Appendix. Entropy production in the transport-coupled condensation of bismuth

Problem

Bismuth vapour condenses from flowing N₂ onto a flat layer of pure condensed Bi. Gas and condensate are held at T = 750 K and at a total pressure P = 1000 Pa. The vapour is treated as a monomer of mass m = 208.98 amu. Its partial pressure in the well-mixed bulk gas is p_b = 0.04 Pa, and it reaches the surface by diffusion through a stagnant gas film.

The following values are assumed parameters of a model system, so the numerical results are those of the model:

• equilibrium vapour pressure over the condensate at T and P: p_eq = 0.002 Pa
• diffusion coefficient of Bi in N₂: D = 50 cm²/s
• film thickness: δ = 5 mm
• condensation coefficient: α = 0.02 for surface A and α = 1 for surface B

The state is steady and isothermal, and the gas is an ideal mixture, dilute in Bi. Nitrogen is inert and has no net flux through the film. Nothing nucleates in the gas, and the surface is treated as stationary. The surface obeys the Hertz–Knudsen law with the same α for condensation and evaporation. The system considered consists of the film and the condensate.

(a) Derive the entropy production per unit area and split it into a diffusion term and a surface term.
(b) Find the flux, the Bi pressure at the surface and both terms for surfaces A and B.
(c) Decide whether deposition becomes reversible when the surface is in equilibrium with the adjacent gas, at the same p_b.
(d) Find the least entropy production with which this film can carry the flux of surface A, if p_b and the surface kinetics may be changed.

Solution

(a) Entropy balance

Let z be the distance from the surface and p(z) the Bi partial pressure, with p(0) = p_s and p(δ) = p_b. The molar flux J is counted positive toward the surface and is independent of z in the steady state. R is the gas constant, and Σ denotes entropy production per unit area, in W m⁻² K⁻¹.

The molar enthalpy h_g of the ideal vapour does not depend on p. With a standard pressure p°, its partial molar entropy and chemical potential are

s_g(p) = s° − R ln(p/p°),  μ(p) = h_g − T s_g(p) = μ° + RT ln(p/p°).  (1)

The condensate has molar enthalpy h_c and molar entropy s_c. By the definition of p_eq, its chemical potential is μ_c = h_c − T s_c = μ(p_eq).

Per unit area and time, the entering vapour brings in the entropy J s_g(p_b), and the growing condensate stores J s_c. Energy conservation at constant pressure requires the heat J(h_g − h_c) to pass to the thermostat at T. Nitrogen has no flux and carries nothing across the boundary. The entropy produced is the amount stored plus the amount exported minus the amount imported:

Σ = J s_c + J(h_g − h_c)/T − J s_g(p_b) = J[μ(p_b) − μ_c]/T = J R ln(p_b/p_eq).  (2)

Now apply the same balance to a slice of the film between z and z + dz. The vapour passes through with unchanged enthalpy, so no heat is released. The entropy production per unit volume is therefore σ = −J ds_g/dz = (J R/p) dp/dz, and integration across the film gives

Σ_diff = ∫₀^δ σ dz = J R ln(p_b/p_s).  (3)

A boundary drawn just above the surface encloses the condensation step alone. The balance (2) then holds with p_s in place of p_b:

Σ_surf = J R ln(p_s/p_eq).  (4)

Equations (3) and (4) add up to (2), which is the required split:

Σ = J R ln(p_b/p_eq) = J R ln(p_b/p_s) + J R ln(p_s/p_eq).  (5)

No rate law has entered this result.

(b) Flux and surface pressure

With the nitrogen at rest, Fick's law reads J = (D/RT)(1 − p/P)⁻¹ dp/dz. The dilute premise replaces (1 − p/P)⁻¹ by 1. Since p ≤ p_b during deposition, this factor differs from 1 by at most p_b/(P − p_b) = 4.0 × 10⁻⁵. The profile p(z) is then linear, and

J = k_g(p_b − p_s)/RT,  k_g = D/δ.  (6)

With the molar mass M = N_A m, where N_A is the Avogadro constant, the Hertz–Knudsen law is

J = k_s(p_s − p_eq)/RT,  k_s = α√(RT/2πM).  (7)

By (6) and (7), J has the sign of each logarithm in (5), so neither term can be negative. Adding the two pressure drops eliminates p_s:

p_b − p_eq = J RT(1/k_g + 1/k_s).  (8)

The resistances 1/k_g and 1/k_s thus act in series. Define the saturation ratio S = p_b/p_eq and the surface share of the resistance, w = k_g/(k_g + k_s). Equations (7) and (8) give

J = (1 − w)J_∞,  J_∞ = k_g(p_b − p_eq)/RT,  p_s = p_eq[1 + w(S − 1)].  (9)

The data yield M = 0.2090 kg/mol, RT = 6236 J/mol, S = 20 and √(RT/2πM) = 68.9 m/s. For the film,

k_g = (0.00500 m²/s)/(0.00500 m) = 1 m/s,

J_∞ = (1 m/s)(0.0380 Pa)/(6236 J/mol) = 6.09 × 10⁻⁶ mol m⁻² s⁻¹,

where 1 Pa = 1 J/m³ has been used. Surface A has k_s = 1.38 m/s and w = 0.420. From (9), J = 3.53 × 10⁻⁶ mol m⁻² s⁻¹ and p_s = 0.0180 Pa. With R = 8.314 J mol⁻¹ K⁻¹, the prefactor in (5) is J R = 2.94 × 10⁻⁵ W m⁻² K⁻¹, so

Σ_diff = (2.94 × 10⁻⁵ W m⁻² K⁻¹) × ln(2.22) = 2.35 × 10⁻⁵ W m⁻² K⁻¹,

Σ_surf = (2.94 × 10⁻⁵ W m⁻² K⁻¹) × ln(8.99) = 6.45 × 10⁻⁵ W m⁻² K⁻¹.

The table lists these results, those for surface B, and the equilibrium limit treated in (c).

Quantity | Surface A | Surface B | Surface equilibrium
k_s (m/s) | 1.38 | 68.9 | ∞
w | 0.420 | 0.0143 | 0
p_s (Pa) | 0.0180 | 0.00254 | 0.00200
J (mol m⁻² s⁻¹) | 3.53 × 10⁻⁶ | 6.01 × 10⁻⁶ | 6.09 × 10⁻⁶
Σ_diff (W m⁻² K⁻¹) | 2.35 × 10⁻⁵ | 1.38 × 10⁻⁴ | 1.52 × 10⁻⁴
Σ_surf (W m⁻² K⁻¹) | 6.45 × 10⁻⁵ | 1.20 × 10⁻⁵ | 0
Σ (W m⁻² K⁻¹) | 8.80 × 10⁻⁵ | 1.50 × 10⁻⁴ | 1.52 × 10⁻⁴

The surface share of the entropy production follows from (5) and (9):

f = Σ_surf/Σ = ln[1 + w(S − 1)]/ln S.  (10)

The logarithm is strictly concave, so ln[wS + (1 − w)] > w ln S for S > 1 and 0 < w < 1. Hence f > w: in deposition the surface has a larger share of the entropy production than of the resistance. Surface A holds less than half of the resistance but produces f = 0.733 of the entropy. For surface B, f = 0.0802.

(c) Surface equilibrium

Surface equilibrium, p_s = p_eq, is the formal limit k_s/k_g → ∞, or w → 0, at fixed k_g. Using ln(1 + x) ≤ x in (4) with (9) gives

0 ≤ Σ_surf ≤ w(S − 1)J_∞R,

so the surface term vanishes in this limit. The diffusion term rises as w falls, because J increases and p_s decreases. Its limit is

Σ_∞ = J_∞R ln S = (k_g p_eq/T)(S − 1) ln S = 1.52 × 10⁻⁴ W m⁻² K⁻¹.  (11)

This is positive, so deposition remains irreversible. Moreover, Σ = (1 − w)Σ_∞, so at fixed p_b a faster surface raises the total. Here Σ_∞ is 1.73 times the total for surface A.

The entropy production Σ and its two parts are plotted against k_s/k_g, with T = 750 K, p_b = 0.04 Pa, p_eq = 0.002 Pa and k_g = 1 m/s held fixed. The surface term dominates for slow surfaces, passes through a maximum and falls toward zero, while the diffusion term and the total rise steadily to Σ_∞. The two terms cross at k_s/k_g = √S = 4.47, which lies between surfaces A and B.

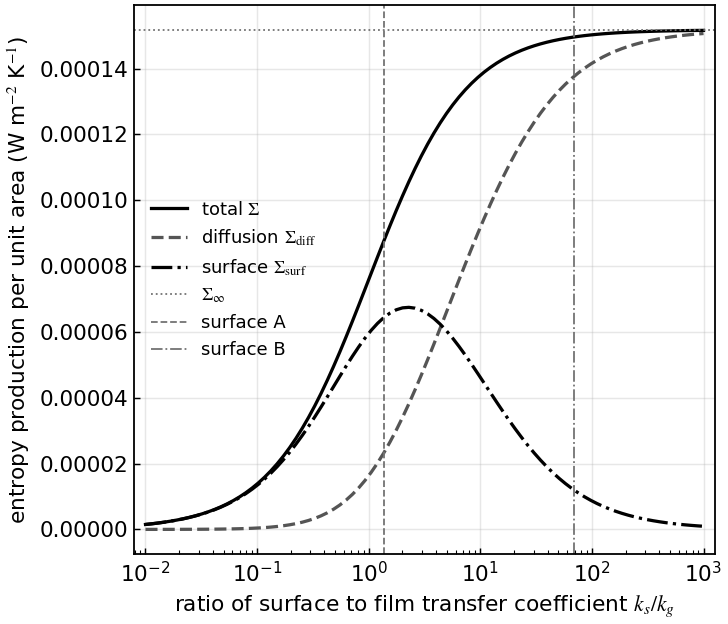

The entropy produced per mole deposited is the same in all three columns of the table:

Σ/J = R ln S = 24.9 J mol⁻¹ K⁻¹.

It corresponds to a dissipated Gibbs energy RT ln S = 18.7 kJ/mol. The kinetics fix the rate of this dissipation and its division between film and surface. Reversibility, in the sense Σ/J → 0, requires S → 1, and by (9) the flux then vanishes for any finite k_g.

(d) Prescribed flux

When J is prescribed, (8) fixes the necessary bulk pressure. Substitution into (2) gives

Σ = J R ln[1 + (J RT/p_eq)(1/k_g + 1/k_s)].  (12)

This decreases as k_s increases, and its lower bound is reached in the limit of surface equilibrium:

Σ_min = J R ln[1 + J RT/(k_g p_eq)].  (13)

For the flux of surface A, the bulk pressure in that limit is p_b = p_eq + J RT/k_g = 0.0240 Pa, and

Σ_min = (2.94 × 10⁻⁵ W m⁻² K⁻¹) × ln(12.0) = 7.30 × 10⁻⁵ W m⁻² K⁻¹.

At equal flux, surface equilibrium therefore lowers the entropy production to 83.0 % of its value for surface A, and all of this remainder arises from diffusion through the film.